Question: How wide is the AO pressure window for adsorption-controlled growth of an oxide ABO₃?

I want to grow ABO₃ by molecular-beam epitaxy from a volatile oxide AO and an involatile oxide BO₂. The solid-state reaction AO(s) + BO₂(s) = ABO₃(s) has a free energy ΔG_r < 0. Between which AO pressures is ABO₃ the single solid phase, and does the ratio of the two limits depend on the vapour pressure of AO? How do the limits translate into beam fluxes when the film is growing? A worked case for PbSnO₃, treated as a hypothetical phase with an assumed formation energy, would help.

Answer

At a fixed temperature T, ABO₃ is the single solid phase when

exp(ΔG_r/RT) < p_AO/p_sat(T) < 1.

Here p_AO is the AO pressure that would be in equilibrium with the surface, and p_sat is the vapour pressure of solid AO. The upper limit divided by the lower one is exp(−ΔG_r/RT), which does not contain p_sat. For a growing film the limits on the incident flux are different, because part of the beam is built into the crystal. Both results are derived below.

1. Premises and conventions

(a) The surface has a uniform temperature T. AO is exchanged with the vapour as AO molecules, and the vapour is an ideal gas. BO₂ does not evaporate.

(b) The possible solids are AO, BO₂ and ABO₃. Each is a pure phase of fixed composition. Section 5 adds a fourth phase.

(c) The oxygen supply keeps A and B in the oxidation states they have in AO and BO₂. The reaction between the three solids then exchanges no oxygen with the surroundings.

(d) The molar Gibbs energies of the solids, g_AO, g_BO₂ and g_ABO₃, are taken as independent of pressure. Surface, interface and strain energies are left out.

(e) The solids reach equilibrium with the AO on the surface, so no nucleation barrier holds back a stable phase.

All energies are per mole, and R is the gas constant. The sign convention is products minus reactants:

ΔG_r = g_ABO₃ − g_AO − g_BO₂ < 0.   (1)

All three terms belong to solids at the temperature T. Gaseous AO does not enter ΔG_r.

2. The chemical potential of AO

For an ideal gas at constant temperature, dμ = (RT/p) dp. Integration from the standard pressure p° to p_AO gives

μ = μ° + RT ln(p_AO/p°).   (2)

The vapour pressure p_sat is defined by equilibrium between the gas and solid AO:

g_AO = μ° + RT ln(p_sat/p°).   (3)

Subtracting (3) from (2) removes both μ° and p°:

μ = g_AO + RT ln a,  with a = p_AO/p_sat.   (4)

The number a is the activity of AO relative to its own solid. It equals 1 when the vapour is saturated.

3. Which solids are stable?

Take a film that contains one mole of B. Let x moles of B be in ABO₃ and 1 − x moles in BO₂, with 0 ≤ x ≤ 1. Let there also be y ≥ 0 moles of solid AO. The film then contains x + y moles of AO units, all taken from a reservoir at chemical potential μ.

When the film takes up dn moles of AO, the Gibbs energy of the reservoir falls by μ dn. The quantity to be minimised is therefore the Gibbs energy of the film minus μ times its AO content:

Φ = x g_ABO₃ + (1 − x) g_BO₂ + y g_AO − (x + y) μ.

Insert (4) for μ and collect the terms in x and y:

Φ = g_BO₂ + x (g_ABO₃ − g_BO₂ − g_AO − RT ln a) + y (g_AO − g_AO − RT ln a).

With (1) this becomes

Φ = g_BO₂ + x (ΔG_r − RT ln a) − y RT ln a.   (5)

Φ is linear in x and in y, and the two variables are independent. Each can be treated separately.

The variable x: If ΔG_r − RT ln a is negative, Φ is lowest at x = 1, and all B is in ABO₃. If it is positive, Φ is lowest at x = 0, and all B is in BO₂. Complete conversion to ABO₃ thus requires

RT ln a > ΔG_r,  that is  a > exp(ΔG_r/RT).   (6)

The variable y: If ln a is negative, the coefficient −RT ln a is positive and Φ is lowest at y = 0. If ln a is positive, Φ falls without limit as y grows, and solid AO keeps condensing. The absence of solid AO thus requires

ln a < 0,  that is  a < 1.   (7)

ABO₃ is the single solid phase when (6) and (7) both hold:

exp(ΔG_r/RT) < p_AO/p_sat(T) < 1.   (8)

Since ΔG_r < 0, the left side is smaller than 1 and the window is open. If ΔG_r were positive, no pressure would satisfy both conditions. At the lower edge Φ does not depend on x, so ABO₃ and BO₂ coexist. At the upper edge Φ does not depend on y, so ABO₃ and AO coexist.

The lower edge can also be read as a decomposition pressure. For ABO₃(s) = BO₂(s) + AO(g), equilibrium requires g_ABO₃ = g_BO₂ + μ. Equation (4) turns this into ΔG_r = RT ln a, which gives

p_dec = p_sat exp(ΔG_r/RT).   (9)

Binding AO into the compound lowers its equilibrium pressure by the factor exp(ΔG_r/RT).

4. Width of the pressure window

The limits are p_max = p_sat and p_min = p_dec. Their ratio is

W = p_max/p_min = exp(−ΔG_r/RT).   (10)

The vapour pressure cancels. Two volatile oxides with different p_sat but the same ΔG_r and T have the same W. Their windows lie at different pressures, since both edges are proportional to p_sat. The difference between the edges also keeps this factor:

p_max − p_min = p_sat [1 − exp(ΔG_r/RT)].

On a logarithmic pressure scale the width is ln W = −ΔG_r/RT. Its temperature dependence follows from the Gibbs–Helmholtz relation, d(ΔG_r/T)/dT = −ΔH_r/T², where ΔH_r is the enthalpy of the same reaction:

d(ln W)/dT = ΔH_r/(RT²).

If the reaction is exothermic, ΔH_r < 0, and heating narrows the window on this scale.

5. What a further compound does

Suppose that A₂BO₄ can also form, with free energy ΔG_2 for 2 AO(s) + BO₂(s) = A₂BO₄(s). One mole of B placed in this phase takes up two moles of AO. By the same steps as for (5), it changes Φ by ΔG_2 − 2RT ln a, measured from BO₂. ABO₃ has the lower Φ when

ΔG_r − RT ln a < ΔG_2 − 2RT ln a,  that is  RT ln a < ΔG_2 − ΔG_r.

If ΔG_2 ≥ ΔG_r, this condition already follows from a < 1, and the window (8) is unchanged. If ΔG_2 < ΔG_r, the upper edge drops from 1 to exp[(ΔG_2 − ΔG_r)/RT], and the ratio of the edges becomes

exp[(ΔG_2 − 2ΔG_r)/RT].

This exceeds 1 when ΔG_2 > 2ΔG_r. Otherwise ABO₃ has no single-phase window. Result (10) therefore rests on premise (b), the list of competing solids. The remaining sections return to that list.

6. From pressure to beam flux

In a growing film, AO arrives from a beam, and the surface need not be in equilibrium with a surrounding vapour. The activity a then follows from a balance of fluxes. Three further premises are needed:

(f) Every arriving AO molecule is adsorbed, and the beam is the sole source of AO.

(g) The desorption flux depends on T and on the activity a of the adsorbed AO, whether or not a vapour is present.

(h) All arriving B is incorporated, and the amount of adsorbed AO is steady.

First find the desorption flux. In a vapour of pressure p at temperature T, the number density is p/(k_B T), with k_B the Boltzmann constant. For molecules of mass m, the Maxwell distribution of the velocity component v towards the surface is √(m/(2πk_B T)) exp(−mv²/(2k_B T)). The arriving flux is

J = (p/(k_B T)) ∫₀^∞ v √(m/(2πk_B T)) exp(−mv²/(2k_B T)) dv.

The integral equals √(k_B T/(2πm)), so that

J = p/√(2πm k_B T).   (11)

In equilibrium the pressure is a p_sat and as many molecules leave as arrive. By (f) and (g), the desorption flux is therefore

J_des = a J_sat,  with J_sat = p_sat/√(2πm k_B T).   (12)

Now let F_A and F_B be the incident fluxes of AO and of B, in particles per area and time. Single-phase ABO₃ takes up one AO for each B. The balance of AO is

F_A = F_B + a J_sat,  hence  a = (F_A − F_B)/J_sat.   (13)

Put this a into window (8) and solve for F_A:

F_B + J_sat exp(ΔG_r/RT) < F_A < F_B + J_sat.   (14)

Throughout this range the film has A:B = 1, although F_A changes. The surplus F_A − F_B desorbs, and F_B sets the growth rate. This is adsorption-controlled growth.

Outside the range the balance gives the second phase:

• Above it, solid AO holds a at 1. AO then accumulates at the rate F_A − F_B − J_sat.

• Just below it, coexistence of ABO₃ and BO₂ holds a at exp(ΔG_r/RT). The fraction of B that enters ABO₃ is x = [F_A − J_sat exp(ΔG_r/RT)]/F_B. It falls to zero at F_A = J_sat exp(ΔG_r/RT).

The ratio of the flux limits is smaller than W. To see this, write ε = exp(ΔG_r/RT), so that 0 < ε < 1 and W = 1/ε. For F_B > 0,

ε (F_B + J_sat) < F_B + ε J_sat,

because εF_B < F_B. Division by ε (F_B + ε J_sat) gives

(F_B + J_sat)/(F_B + ε J_sat) < 1/ε = W.

The flux ratio does depend on the vapour pressure, through J_sat. It tends to W when F_B/J_sat tends to zero. The quantity whose limits have the ratio W at any growth rate is the surplus flux F_A − F_B.

7. The window in temperature

At a fixed equilibrium pressure p_AO, condition (8) limits the temperature. Let ΔH_s > 0 and ΔS_s be the standard enthalpy and entropy of AO(s) = AO(g), both taken as constant. Then μ° − g_AO = ΔH_s − TΔS_s, and (3) gives

p_sat(T) = p° exp[−(ΔH_s − TΔS_s)/RT].   (15)

Let ΔG_r also be constant over the temperature range considered, and define D = ΔS_s + R ln(p°/p_AO), with D > 0. The condition p_AO < p_sat(T) becomes ΔH_s/T < D, so T must exceed

T_1 = ΔH_s/D.

The condition p_AO > p_sat(T) exp(ΔG_r/RT) becomes (ΔH_s − ΔG_r)/T > D, so T must stay below

T_2 = (ΔH_s − ΔG_r)/D.

The ratio of the two temperatures is

T_2/T_1 = 1 − ΔG_r/ΔH_s.   (16)

Below T_1 solid AO condenses, and above T_2 the compound loses AO. In contrast to W, the temperature ratio contains a property of the vaporisation, the enthalpy ΔH_s.

8. Numerical illustration: hypothetical PbSnO₃

Set AO = PbO and BO₂ = SnO₂. The model contains the three solids PbO, SnO₂ and PbSnO₃, and PbO molecules as the lead-bearing vapour. The formation energy from the two oxides is assumed to be ΔG_r = −20 kJ/mol, independent of temperature. For the sublimation of PbO, the assumed values are ΔH_s = 250 kJ/mol and ΔS_s = 150 J/(mol K), with p° = 10⁵ Pa. The numbers below are therefore results of this model, not measured properties of the oxides.

Pressure window: At the chosen temperature T = 800 K, the exponent is ΔG_r/RT = −3.01. The lower limit of p_AO/p_sat is exp(ΔG_r/RT) = 0.0494. Equation (15) gives the upper pressure limit,

p_max = p_sat = 3.25 × 10⁻⁴ Pa,

and (9) gives the lower one,

p_min = 1.61 × 10⁻⁵ Pa.

Their ratio is W = 20.2, or 1.31 decades. Multiplying the assumed p_sat by any factor would shift both limits and leave W as it is.

Flux window: With m = 223.2 amu for PbO, (12) gives J_sat = 2.03 × 10¹⁴ cm⁻² s⁻¹. Let the tin flux be F_B = 5 × 10¹³ cm⁻² s⁻¹. By (14), the PbO flux must lie between

6.00 × 10¹³ cm⁻² s⁻¹ and 2.53 × 10¹⁴ cm⁻² s⁻¹.

The ratio of these limits is 4.21, which is smaller than W, as shown in section 6. A chosen PbO flux of 1.5 × 10¹⁴ cm⁻² s⁻¹ lies inside the window. Equation (13) then gives a = 0.493, and the fraction (F_A − F_B)/F_A = 0.667 of the arriving PbO desorbs again.

Temperature window: For a fixed equilibrium pressure p_AO = 10⁻⁴ Pa, section 7 gives T_1 = 776 K and T_2 = 838 K. The window is 62 K wide and contains the chosen temperature of 800 K. At that temperature p_AO/p_sat is 0.308, which lies between 0.0494 and 1, as (8) requires for single-phase PbSnO₃.

The equilibrium PbO pressure p_AO is plotted on a logarithmic scale against temperature, with the window edges p_sat and p_dec calculated for fixed ΔG_r = −20 kJ/mol, ΔH_s = 250 kJ/mol and ΔS_s = 150 J/(mol K). Between the two curves PbSnO₃ is the single solid phase; above the upper one PbO condenses, and below the lower one PbSnO₃ decomposes to SnO₂. The horizontal line at p_AO = 10⁻⁴ Pa meets the upper edge at T_1 and the lower edge at T_2, so the stretch between these crossings is the temperature window.

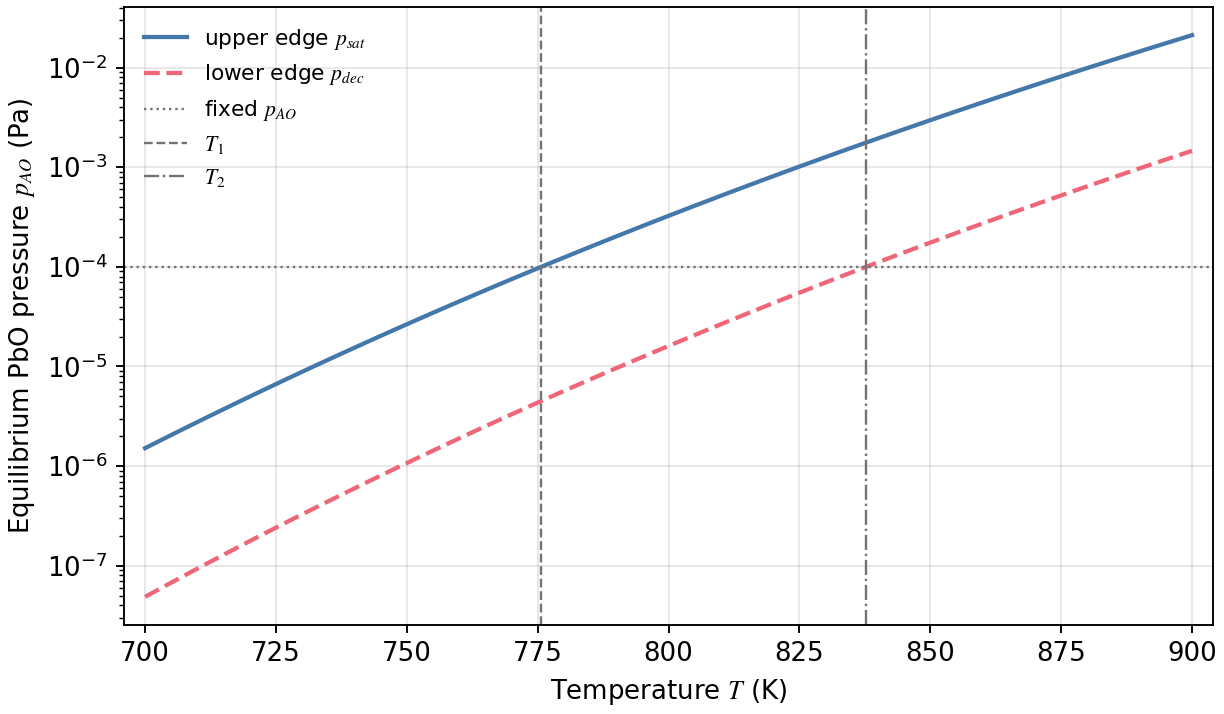

